**Optimum repeats for estimating wafer-to-wafer variance**

**Model and variance formula**

A profilometer reads the trench depth at one fixed site on each of n wafers, m times per wafer, with m ≥ 2. Reading j on wafer i is

y_ij = μ + p_i + e_ij,  i = 1, …, n,  j = 1, …, m.

The wafer deviations p_i are normal with mean 0 and variance σp². The reading errors e_ij are normal with mean 0 and variance σe². All p_i and e_ij are independent. The total number of readings N = nm is fixed, and the design question is how to divide it between wafers and repeats.

Let ȳ_i be the mean of the readings on wafer i and ȳ the mean of all readings. The two mean squares are

MS_B = m Σ_i (ȳ_i − ȳ)² / (n − 1),

MS_E = Σ_i Σ_j (y_ij − ȳ_i)² / [n(m − 1)].

A wafer mean has variance σp² + σe²/m, so MS_B has expectation mσp² + σe². MS_E has expectation σe². The ANOVA estimate of the wafer variance is therefore

σ̂p² = (MS_B − MS_E)/m,  (1)

with expectation σp². It is used here without truncation, so negative values are kept.

For normal data, each mean square equals its expectation times a chi-square variable divided by its degrees of freedom ν. A chi-square variable has variance 2ν, so a mean square with expectation E has variance 2E²/ν. The means and the within-wafer deviations of normal samples are independent, so the variances of the two mean squares add:

V = (2/m²) { (mσp² + σe²)²/(n − 1) + σe⁴/[n(m − 1)] }.  (2)

Now put n = N/m and let N grow at fixed m. Then N/(n − 1) tends to m, and N/[n(m − 1)] equals m/(m − 1). To leading order in 1/N,

V = (2/N) { (mσp² + σe²)²/m + σe⁴/[m(m − 1)] }.  (3)

The numerical case is a model system with an assumed wafer standard deviation σp = 2 nm, an assumed reading-error standard deviation σe = 6 nm, and N = 1200 readings.

**A wrong attempt**

The following argument is wrong, and so is its answer. Its first line is sound; a later line is not.

Line A. Start from equation (3).

Line B. Define s = σe/σp and take σp⁴ out of the braces:

V = (2σp⁴/N) { (m + s)²/m + s²/[m(m − 1)] }.

Line C. Expand the square and combine the terms in s²:

V = (2σp⁴/N) [ m + 2s + s²/(m − 1) ].

Line D. Treat m as a continuous variable and set the derivative to zero:

1 − s²/(m − 1)² = 0, hence m = 1 + s = 1 + σe/σp.

For the model system s = 3, so the attempt prescribes m = 4 repeats on each of 300 wafers. Putting m = 1 + s into line C, it also predicts V = (2σp⁴/N)(1 + 4s) = 0.347 nm⁴.

**The symptom**

Let the wafers become identical: σp → 0 at fixed σe, m and N. Written out in the two standard deviations, line C reads

V = (2/N) [ mσp⁴ + 2σeσp³ + σe²σp²/(m − 1) ],

which tends to zero. The attempt thus claims that σ̂p² has no scatter when the wafers are identical.

That is impossible. With σp = 0 and σe > 0, MS_B and MS_E are independent and each has a positive variance, so their difference scatters too. Equation (3) gives the size of this scatter:

V = (2σe⁴/N) { 1/m + 1/[m(m − 1)] } = 2σe⁴/[N(m − 1)].

A second symptom appears at the prescribed design itself. Equation (2), evaluated with n = N/m for the model system, gives V = 1.31 nm⁴ at m = 4 and V = 1.16 nm⁴ at m = 5. The variance still falls when a repeat is added, so m = 4 is not the minimum.

**The faulty line**

Line A passes the test of identical wafers and line C fails it. The step from B to C is correct algebra:

(m + s)²/m + s²/[m(m − 1)] = m + 2s + (s²/m)[1 + 1/(m − 1)] = m + 2s + s²/(m − 1).

The fault therefore lies in line B. Multiplying its first bracket back by σp² shows what went wrong:

σp²(m + s) = mσp² + σpσe.

Equation (3) contains mσp² + σe² at this place. The two agree for positive standard deviations only if σe = σp. Taking σp² out of a sum of variances leaves a ratio of variances, σe²/σp², whereas line B inserted the ratio of standard deviations, σe/σp. The same replacement turned σe⁴/σp⁴ into σe²/σp² in the second term.

**The mended derivation**

Define the variance ratio

r = σe²/σp² = s².

Taking σp⁴ out of equation (3) now gives

V = (2σp⁴/N) { (m + r)²/m + r²/[m(m − 1)] }.

The algebra that led from B to C applies with r in place of s:

V = (2σp⁴/N) f(m),  f(m) = m + 2r + r²/(m − 1).  (4)

The two terms that depend on m show the trade-off. The term m grows because more repeats leave fewer wafers at fixed N. The term r²/(m − 1) falls because more repeats reduce the contribution of reading error.

Completing the square gives

f(m) = 1 + 4r + (m − 1 − r)²/(m − 1).  (5)

For m > 1 the last term is nonnegative, and it vanishes at one point. Hence, for continuous m,

m_opt = 1 + r = 1 + σe²/σp²,  (6)

V_min = (2σp⁴/N)(1 + 4σe²/σp²).  (7)

The test of identical wafers is now passed. As σp → 0, the product σp⁴f(m) tends to σe⁴/(m − 1), in agreement with equation (3).

The number of repeats must be an integer of at least 2. If r is a positive integer, equation (6) already gives an admissible value. For other r, use the difference

f(m + 1) − f(m) = 1 − r²/[m(m − 1)].  (8)

This difference increases with m. The smallest integer m ≥ 2 for which m(m − 1) ≥ r² therefore minimises f over the integers. If equality holds there, m + 1 gives the same value of f.

For the model system r = 9, so the optimum is m = 10 repeats on each of 120 wafers.

**The size of the error**

The table compares divisions of the same 1200 readings. The third column is the large-N factor f(m) from equation (4). The last column is the standard error √V of σ̂p² from equation (2), which keeps n − 1 as it stands.

| Repeats m | Wafers n | f(m) | √V in nm² |
|---|---|---|---|
| 2 | 600 | 101.00 | 1.642 |
| 4 | 300 | 49.00 | 1.145 |
| 5 | 240 | 43.25 | 1.076 |
| 8 | 150 | 37.57 | 1.004 |
| 10 | 120 | 37.00 | 0.997 |
| 12 | 100 | 37.36 | 1.003 |
| 20 | 60 | 42.26 | 1.071 |

Among the listed designs, m = 10 has the smallest value in both of the last two columns.

The slip has three measurable effects in this model:

1. The design has 4 repeats per wafer instead of 10.

2. By equation (4), the variance of σ̂p² is larger than its minimum by a factor of 1.32, an excess of 32.4 %. The standard error is larger by 15.1 %. With the finite-N equation (2), the variance factor is 1.32.

3. The attempt misstates the precision of its own design. At m = 4, equation (4) gives V = 1.31 nm⁴, which is 3.77 times the value that the attempt predicted.

Since V in equation (4) is proportional to 1/N, the design with m = 4 needs 1.32 times as many readings to reach the variance that m = 10 attains.

The variance from equation (4) is still falling at m = 4, where the faulty line C has its minimum, and reaches its own shallow minimum only at m = 10. Line C lies below equation (4) over the whole range shown, so it promises too small a variance for every design. Both are plotted against m, treated as continuous, with σp = 2 nm, σe = 6 nm and N = 1200 held fixed.

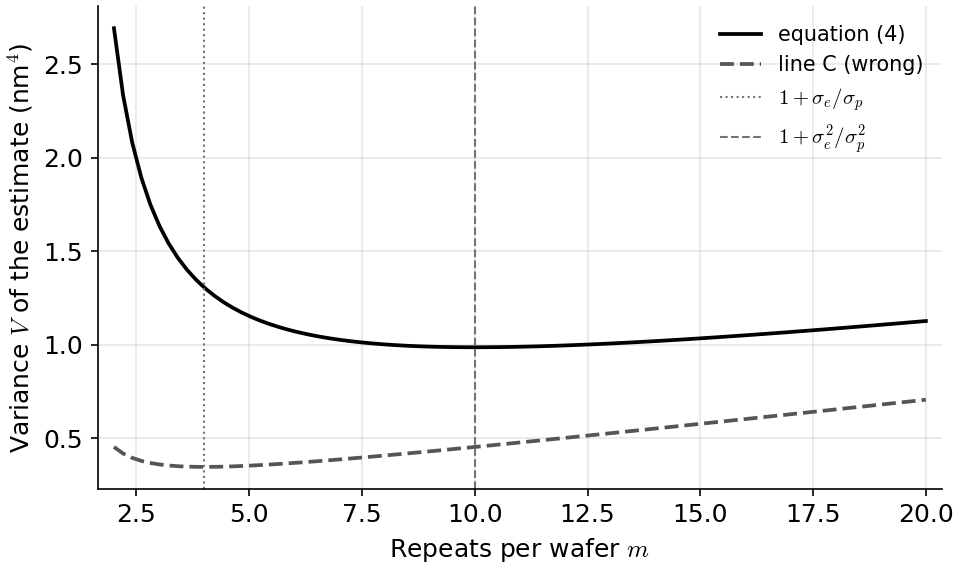

The loss can also be written for any ratio of standard deviations s, with m treated as continuous. Put m = 1 + s and r = s² into equation (5), and divide by the minimum 1 + 4s²:

f(1 + s)/f(1 + s²) = 1 + s(s − 1)²/(1 + 4s²).  (9)

The excess vanishes at s = 1, where the standard-deviation ratio and the variance ratio coincide. A check made with σe = σp therefore cannot reveal the slip. For s > 1 the slip prescribes too few repeats, because s < s². For 0 < s < 1 it prescribes too many, because s > s². As s grows, the excess in equation (9) approaches s/4 in ratio, so the relative loss of precision has no upper bound.

Equations (6) and (7) rest on the balanced normal model with independent effects, the untruncated estimate (1), a fixed total N, and the leading order in 1/N at fixed m.